# Which change makes the plasma last longer?

**Lecturer:** A remote source tube of radius $R$ = 3 cm and length $L$ = 10 cm holds a plasma with krypton as process gas at 10 Pa and 300 K. The power is switched off, and the plasma decays by diffusion to the walls. Here are four changes, each made alone from this starting point:

1. The length is doubled.
2. The radius is doubled.
3. The gas pressure is doubled at the same temperature.
4. One end plate is replaced by an end with no net plasma flux through it.

For each one, predict whether the decay time rises or falls, and by what factor. Reason first, calculate second.

**Student:** Before I predict anything, I want to know what "the decay time" is. A density that starts flat doesn't look like a single exponential.

**Lecturer:** Then we start with the premises. The plasma is quasi-neutral with density $n$. There is no gas flow, no ionization and no recombination in the volume. The ambipolar diffusion coefficient $D_a$ is the same everywhere and constant in time, and $n=0$ on all walls. With $z$ measured from the middle of the tube,

$$\frac{\partial n}{\partial t}=D_a\nabla^2 n,\qquad n(R,z,t)=0,\qquad n(r,\pm L/2,t)=0 .$$

Try a product of a radial factor, an axial factor and $e^{-t/\tau}$. The radial factor that is finite on the axis is $J_0(kr)$, and the even axial factor is $\cos(qz)$. The walls require $J_0(kR)=0$ and $\cos(qL/2)=0$. The smallest positive solutions are $k=j/R$ and $q=\pi/L$, where $j$ = 2.405 is the first zero of $J_0$. Inserting the product gives

$$n=n_0\,J_0\!\left(\frac{jr}{R}\right)\cos\!\left(\frac{\pi z}{L}\right)e^{-t/\tau},\qquad \frac{1}{\Lambda^2}=\left(\frac{j}{R}\right)^2+\left(\frac{\pi}{L}\right)^2,\qquad \tau=\frac{\Lambda^2}{D_a}.$$

The length $\Lambda$ is the fundamental diffusion length.

**Student:** That is one solution. Why should my flat density care about it?

**Lecturer:** Because this mode is positive everywhere inside the tube. For the Laplacian on a connected bounded region with zero boundary values, the mode without a sign change is the one with the lowest decay rate, and no second mode shares that rate. Your initial density is nowhere negative and not zero throughout, so its overlap integral with this mode is positive. The mode is therefore present from the start. All other modes decay faster, so at late times the density approaches this shape and falls by a factor $e$ in each interval $\tau$. That $\tau$ is what we compare.

**Student:** Fine. But the formula adds two inverse squares. I can't reason with that.

**Lecturer:** You can if you read it as two loss channels. Write

$$\frac1\tau=a+b,\qquad a=D_a\left(\frac{j}{R}\right)^2,\qquad b=D_a\left(\frac{\pi}{L}\right)^2 .$$

Let $N$ be the number of electrons in the tube. By the divergence theorem, the outflow through the side wall is minus $D_a$ times the volume integral of the radial part of $\nabla^2 n$. In our mode that radial part equals $-(j/R)^2n$, so the outflow is $aN$. In the same way the two ends together take $bN$. The shares of the loss are

$$w_r=a\tau=\Lambda^2\left(\frac{j}{R}\right)^2,\qquad w_z=b\tau=\Lambda^2\left(\frac{\pi}{L}\right)^2,\qquad w_r+w_z=1 .$$

For our tube $\Lambda$ = 1.16 cm, $w_r$ = 0.867 and $w_z$ = 0.133.

**Student:** So the side wall takes the larger share. And $D_a$? I need it for a time in milliseconds.

**Lecturer:** We take it from a model. Let both charged species have the gas temperature $T$, let the ions be singly charged krypton atoms of mass $M$ = 83.8 amu, and neglect inertia and the friction between electrons and gas. With $E$ the ambipolar field and $\Gamma$ the ion flux, the force balances per volume are

$$0=-k_BT\,\nabla n-enE,\qquad 0=-k_BT\,\nabla n+enE-M\nu\,\Gamma .$$

Here $\nu$ is the ion–gas collision frequency for momentum transfer. Adding the two removes the field:

$$\Gamma=-D_a\nabla n,\qquad D_a=\frac{2k_BT}{M\nu},\qquad \nu=K\,\frac{p}{k_BT}.$$

The last relation uses the ideal gas law for the gas density and a rate coefficient $K$ that does not depend on pressure. With an assumed $K$ = 5 × 10⁻¹⁶ m³/s, the model gives $D_a$ = 493 cm²/s and $\tau$ = 2.74 ms.

## Change 1: double the length

**Student:** Twice the length holds twice the plasma. Shouldn't it take twice as long to drain?

**Lecturer:** What happens to the wall area?

**Student:** The side wall doubles as well. So each electron sees the same side wall as before, and $a$ stays put. The ends are farther away, so $b$ drops. The decay time goes up, but by less than I said.

**Lecturer:** Can you bound the gain before calculating?

**Student:** The best I could do with length is to remove the end loss altogether. Then the rate is $a$ instead of $a+b$, so the factor stays below $1/w_r$ = 1.15.

**Lecturer:** That is the prediction: a rise, with that ceiling. Now calculate. Since $b\propto 1/L^2$, doubling $L$ leaves $b/4$:

$$\frac{\tau_1}{\tau}=\frac{a+b}{a+b/4}=\frac{1}{1-\tfrac34 w_z}.$$

The factor is 1.11, and the decay time becomes 3.04 ms.

## Change 2: double the radius

**Student:** Now I'm more confident. Diffusion times go as length squared, so doubling the radius gives a factor of four.

**Lecturer:** Which loss rate goes as $1/R^2$?

**Student:** The side loss $a$. The end loss $b$ doesn't contain $R$. So the total rate falls by less than a factor of four, and the decay time rises by less than four. Can I also get a lower bound?

**Lecturer:** Yes. The total rate loses three quarters of the side share. If $w_r$ exceeds $2/3$, then more than half of the total rate disappears, and $\tau$ more than doubles. Our $w_r$ passes that test. So the prediction is a rise by a factor between 2 and 4. The calculation is

$$\frac{\tau_2}{\tau}=\frac{a+b}{a/4+b}=\frac{1}{1-\tfrac34 w_r}.$$

The factor is 2.86, and the decay time becomes 7.82 ms.

**Student:** So radius beats length. Is that a property of cylinders?

**Lecturer:** It is a property of this cylinder's proportions. Compare the two formulas: doubling the radius gains more when $w_r>w_z$, which means $j/R>\pi/L$, or

$$L>\frac{\pi R}{j}.$$

For our radius the boundary lies at $L$ = 3.92 cm. In a tube shorter than that, doubling the length gains more.

## Change 3: double the pressure

**Student:** More gas means more collisions, and collisions scatter ions. Wouldn't that send them to the wall sooner?

**Lecturer:** Look at the force balance. What do the collisions do to $\Gamma$ for a given density gradient?

**Student:** They appear as friction. Twice the friction at the same gradient gives half the flux. So the loss slows down and the decay time rises. But does the shape of the mode change too?

**Lecturer:** No. The shape and $\Lambda$ come from the geometry and the wall condition, and neither contains the pressure. Both loss rates, $a$ and $b$, carry the same factor $D_a$, so both are halved. The shares $w_r$ and $w_z$ stay as they are. The prediction is a factor of 2, whatever the proportions of the tube. By calculation, at fixed $T$ and $K$,

$$D_a=\frac{2(k_BT)^2}{MKp}\propto\frac1p,\qquad \frac{\tau_3}{\tau}=2 ,$$

and the decay time becomes 5.47 ms.

**Student:** Then I can rank pressure against radius as well. Doubling the radius wins when $w_r>2/3$.

**Lecturer:** Turn that into a length. From the definitions,

$$w_r=\frac{1}{1+\left(\pi R/jL\right)^2}>\frac23\quad\Longleftrightarrow\quad L>\frac{\sqrt2\,\pi R}{j},$$

which is 5.54 cm for our radius. Our tube is longer, in agreement with the factors we found.

The starting length $L$ is varied here at fixed $R$ = 3 cm, and each curve gives the factor in $\tau$ for one of the first three changes. With increasing $L$, the gain from doubling the radius rises past the falling gain from doubling the length at 3.92 cm, and past the constant factor for the pressure at 5.54 cm. Our tube, marked by the vertical line, lies beyond both crossings.

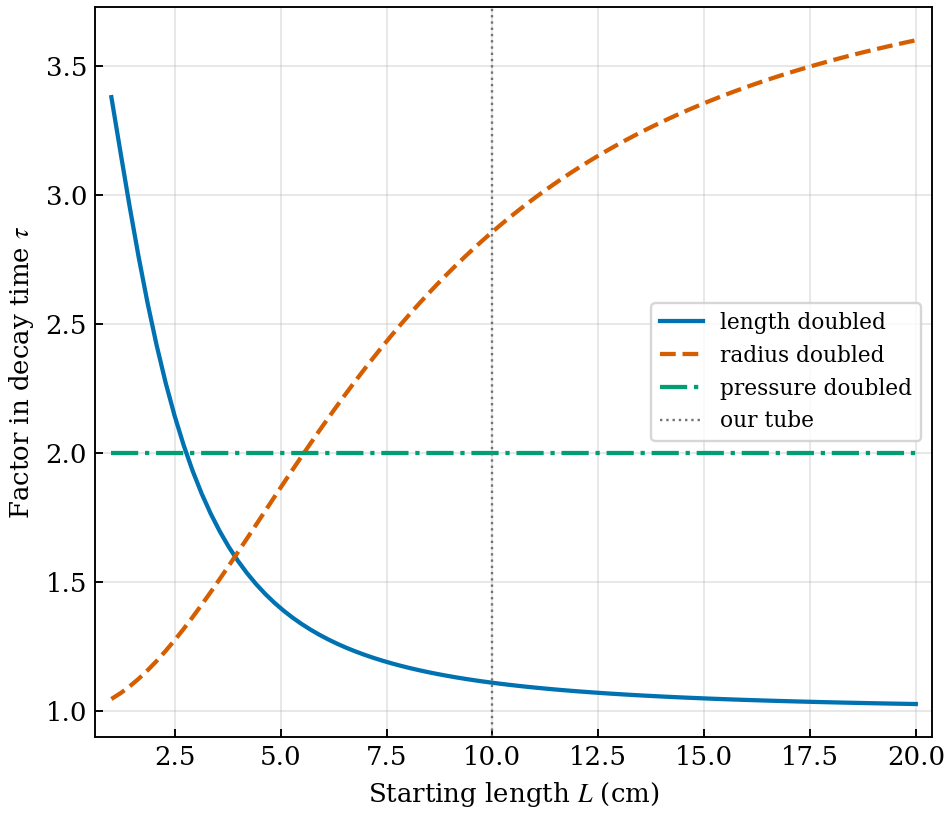

## Change 4: close one end to the plasma flux

**Student:** This one is easy. I had two absorbing ends, now I have one. The end loss is halved, so $b$ becomes $b/2$.

**Lecturer:** That would hold if the density profile stayed the same. Does it?

**Student:** It can't. The old profile is zero at both ends. With no flux through the closed end, the slope must vanish there instead.

**Lecturer:** So measure $s$ from the closed end. The condition is $\partial n/\partial s=0$ at $s=0$ and $n=0$ at $s=L$. The lowest axial factor is

$$\cos\!\left(\frac{\pi s}{2L}\right),\qquad q=\frac{\pi}{2L},\qquad D_aq^2=\frac b4 .$$

**Student:** A quarter, not a half. Where does the other factor of two come from?

**Lecturer:** From the end that still absorbs. Before the change, each end took $b/2$ per electron in the tube. Now the density peaks at the closed end, a distance $L$ from the absorbing plate instead of $L/2$. The remaining end takes $b/4$ per electron, half of what it took before.

**Student:** Then the rate is $a+b/4$. That is exactly Change 1!

**Lecturer:** And you can see why without solving anything. Put a mirror image of the tube behind the closed end. The result is a tube of length $2L$ with zero density at both ends, and by symmetry its lowest mode has no flux through the middle plane. The prediction is the same rise as for a doubled length:

$$\frac{\tau_4}{\tau}=\frac{1}{1-\tfrac34w_z}.$$

The factor is 1.11, and the decay time becomes 3.04 ms.

**Student:** So if I closed both ends?

**Lecturer:** Then the axial factor is constant, $b$ drops out, and the factor equals your ceiling from Change 1, $1/w_r$.

## The answers side by side

| Change | What happens to the rates | Factor in $\tau$ | New $\tau$ (ms) |
|---|---|---|---|
| Length doubled | $b\to b/4$ | 1.11 | 3.04 |
| Radius doubled | $a\to a/4$ | 2.86 | 7.82 |
| Pressure doubled | $a\to a/2$, $b\to b/2$ | 2 | 5.47 |
| One end closed | $b\to b/4$ | 1.11 | 3.04 |

**Student:** The times in the last column depend on the assumed $K$. Do the factors?

**Lecturer:** No. $D_a$ cancels from the three geometric factors, and the pressure factor needs $D_a\propto1/p$ but not the value of $K$. To predict any of them, ask which loss rate the change touches, and what share of the loss that rate carries.